Appendix: Composition and strain of InGaAs on InP from two Raman lines

Premises and conventions

An InₓGa₁₋ₓAs layer on an InP substrate has two unknowns. The first is the indium fraction x. The second is the in-plane strain e, equal along both in-plane axes, measured from the unstrained alloy of the same composition and positive in tension. Line 1 is the GaAs-like LO mode and line 2 is the InAs-like LO mode. Their wavenumbers are ω₁ and ω₂. The shift Dᵢ is ωᵢ minus the value that line i has in the model at x = 0 and e = 0. The model takes both shifts as linear:

D₁ = a₁x + b₁e
D₂ = a₂x + b₂e   (1)

The coefficient aᵢ is the shift per unit of x at fixed e. The coefficient bᵢ is the shift per unit of in-plane strain at fixed x, and it includes the effect of the out-of-plane strain that accompanies e. Since x and e are pure numbers, all four coefficients are wavenumbers.

Two lines are the smallest number that can fix both unknowns. With line 1 alone, the change of (x, e) by t(b₁, −a₁) alters D₁ by t(a₁b₁ − b₁a₁) = 0 for every t, so D₁ cannot separate x from e.

Solution for the two unknowns

Define the determinant

Δ = a₁b₂ − a₂b₁   (2)

and assume Δ ≠ 0. Multiply the first line of (1) by b₂ and the second by b₁, then subtract. The strain terms cancel and b₂D₁ − b₁D₂ = Δx remains. Multiply the second line by a₁ and the first by a₂, then subtract. The composition terms cancel and a₁D₂ − a₂D₁ = Δe remains. Hence

x = (b₂D₁ − b₁D₂)/Δ
e = (a₁D₂ − a₂D₁)/Δ   (3)

If the measured shifts carry errors δ₁ and δ₂, the linearity of (3) gives

δx = (b₂δ₁ − b₁δ₂)/Δ
δe = (a₁δ₂ − a₂δ₁)/Δ   (4)

The coefficients are taken as free of error.

The smallest error model

A random error with zero mean and nonzero spread needs at least two values. Let each line error be +s or −s with probability 1/2, independently of the other line. Four outcomes (δ₁, δ₂) then have probability 1/4 each, and (4) gives

(+s, +s): δx = s(b₂ − b₁)/Δ
(−s, −s): δx = −s(b₂ − b₁)/Δ
(+s, −s): δx = s(b₂ + b₁)/Δ
(−s, +s): δx = −s(b₂ + b₁)/Δ

The mean of δx is zero. Its mean square is

s_x² = s²[(b₂ − b₁)² + (b₂ + b₁)²]/(2Δ²) = s²(b₁² + b₂²)/Δ²

so that

s_x = s √(b₁² + b₂²)/|Δ|   (5)

The same count for the strain gives

s_e = s √(a₁² + a₂²)/|Δ|   (6)

The mean of the product δx δe is −s²(a₁b₁ + a₂b₂)/Δ².

Comparison with the general statement

Now let δ₁ and δ₂ have any distributions with zero mean and standard deviation s, and let them be independent. Squaring (4) and averaging gives

⟨δx²⟩ = (b₂²⟨δ₁²⟩ + b₁²⟨δ₂²⟩ − 2b₁b₂⟨δ₁δ₂⟩)/Δ²

Independence and zero means make ⟨δ₁δ₂⟩ = 0, and both mean squares equal s². The result is (5) again. The four-outcome model therefore reproduces the general standard error without approximation. Errors spread evenly between −√3 s and +√3 s also have standard deviation s and lead to the same s_x.

If the errors have the correlation coefficient r, then ⟨δ₁δ₂⟩ = rs² and

s_x² = s²(b₁² + b₂² − 2r b₁b₂)/Δ²   (7)

The small model gives (7) when the two outcomes with equal signs have probability (1 + r)/4 each and the two with opposite signs (1 − r)/4 each. For r = 1 the standard error becomes s|b₂ − b₁|/|Δ|. A common offset of both readings thus cancels from x when b₁ = b₂.

Meaning of the amplification

Collect the coefficients in the vectors a = (a₁, a₂) and b = (b₁, b₂), with lengths |a| and |b| and the angle θ between them. Lagrange's identity gives Δ² = |a|²|b|² − (a·b)², hence |Δ| = |a||b| sin θ. Equations (5) and (6) become

s_x = s/(|a| sin θ)
s_e = s/(|b| sin θ)   (8)

If e were known, least squares would give x = [a₁(D₁ − b₁e) + a₂(D₂ − b₂e)]/|a|², with the standard error s/|a|. The unknown strain therefore multiplies the composition error by

F = 1/sin θ   (9)

By the same argument with a and b exchanged, an unknown composition multiplies the strain error by the same F. The correlation coefficient of δx and δe is −cos θ.

For parallel or antiparallel vectors, Δ = 0. The change t(b₁, −a₁) then alters D₂ by −tΔ = 0 as well, and both lines are blind to the same combination of x and e.

Numbers for the model

The compiled LO wavenumbers are 293 cm⁻¹ for GaAs (Peng Han 2011, temperature not stated) and 238.5 cm⁻¹ for InAs (arXiv:1704.04770, room temperature). The model uses them together as end points. The unstrained GaAs-like line runs straight from the GaAs value at x = 0 to an assumed 245 cm⁻¹ at x = 1. The unstrained InAs-like line runs straight from an assumed 232 cm⁻¹ at x = 0 to the InAs value at x = 1. The differences of the end points are

a₁ = −48 cm⁻¹
a₂ = 6.50 cm⁻¹

The strain coefficients are assumed as b₁ = −500 cm⁻¹ and b₂ = −450 cm⁻¹, and the standard error of each line position as s = 0.2 cm⁻¹. All results below belong to this model.

The determinant is Δ = 24850 cm⁻². Constructed readings ω₁ = 263.8 cm⁻¹ and ω₂ = 238.0 cm⁻¹ give D₁ = −29.2 cm⁻¹ and D₂ = 6 cm⁻¹. Equation (3) then yields

x = 0.649
e = −0.00395

The negative e means in-plane compression. The four error outcomes are

(+s, +s): δx = 4.02 × 10⁻⁴, δe = −4.39 × 10⁻⁴
(−s, −s): δx = −4.02 × 10⁻⁴, δe = 4.39 × 10⁻⁴
(+s, −s): δx = −0.00765, δe = 3.34 × 10⁻⁴
(−s, +s): δx = 0.00765, δe = −3.34 × 10⁻⁴

Their root mean squares are s_x = 0.00541 and s_e = 3.90 × 10⁻⁴, equal to the values from (5) and (6). Line errors of opposite sign move x more than errors of equal sign, because b₁ and b₂ have the same sign.

With known strain the composition error would be s/|a| = 0.00413. The amplification is F = 1.31, and the correlation coefficient of δx and δe is −0.647.

Leaving strain out of the evaluation has a larger cost. The estimate D₁/a₁ from the GaAs-like line equals x + (b₁/a₁)e by (1). For the constructed readings it is 0.608, which differs from the two-line result by −0.0412. This difference exceeds five times s_x.

If b₂ were zero and the other coefficients were kept, (5) would reduce to s_x = s/|a₂| = 0.0308, since composition would then follow from line 2 alone. At b₂ = a₂b₁/a₁ = 67.7 cm⁻¹ the determinant would vanish.

Testing coherence with InP

A coherent layer shares the in-plane lattice spacing of the substrate, which ties e to x. The model takes this relation as linear:

e = −κ(x − x₀)   (10)

with assumed κ = 0.07 and lattice-matched fraction x₀ = 0.53, both free of error. The quantity

g = e + κ(x − x₀)   (11)

is zero for a coherent layer. Inserting (4) gives

δg = [(a₁ − κb₁)δ₂ − (a₂ − κb₂)δ₁]/Δ

and for independent errors

s_g = s|a − κb|/|Δ|   (12)

This expression contains the correlation between δx and δe. The constructed readings give g = 0.00441 with s_g = 3.23 × 10⁻⁴, a deviation of 13.7 standard errors. By a criterion of three standard errors the model layer is not coherent. Its strain is the fraction 0.472 of the coherent strain at the same composition.

The coherence test with (11) is drawn here in the plane of x and e, for the model coefficients, the constructed shifts D₁ = −29.2 cm⁻¹ and D₂ = 6 cm⁻¹, κ = 0.07 and x₀ = 0.53. By (1) each shift confines the layer to one straight line, and the two lines cross at the solution (3). The crossing lies above the line g = 0, so the layer is less compressed than a coherent one of the same composition.

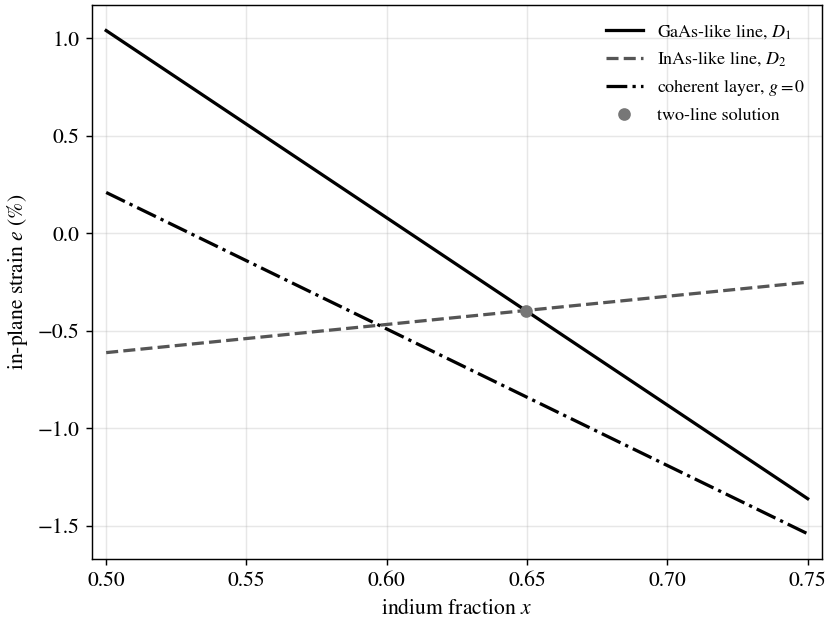

If coherence is instead known beforehand, inserting (10) into (1) gives

Dᵢ − κx₀bᵢ = (aᵢ − κbᵢ)x   (13)

The slopes become −13 cm⁻¹ for the GaAs-like line and 38 cm⁻¹ for the InAs-like line. The coherence condition thus makes the InAs-like line the more sensitive of the two to composition, whereas at fixed strain the GaAs-like line is the more sensitive.

Least squares on (13) has the standard error s/|a − κb|, which is 0.00498 here. It cannot exceed the s_x of (5). Replacing a by a − κb leaves the determinant with b unchanged, so |Δ| ≤ |a − κb||b|, and therefore s/|a − κb| ≤ s|b|/|Δ| = s_x. Equality requires a − κb to be perpendicular to b.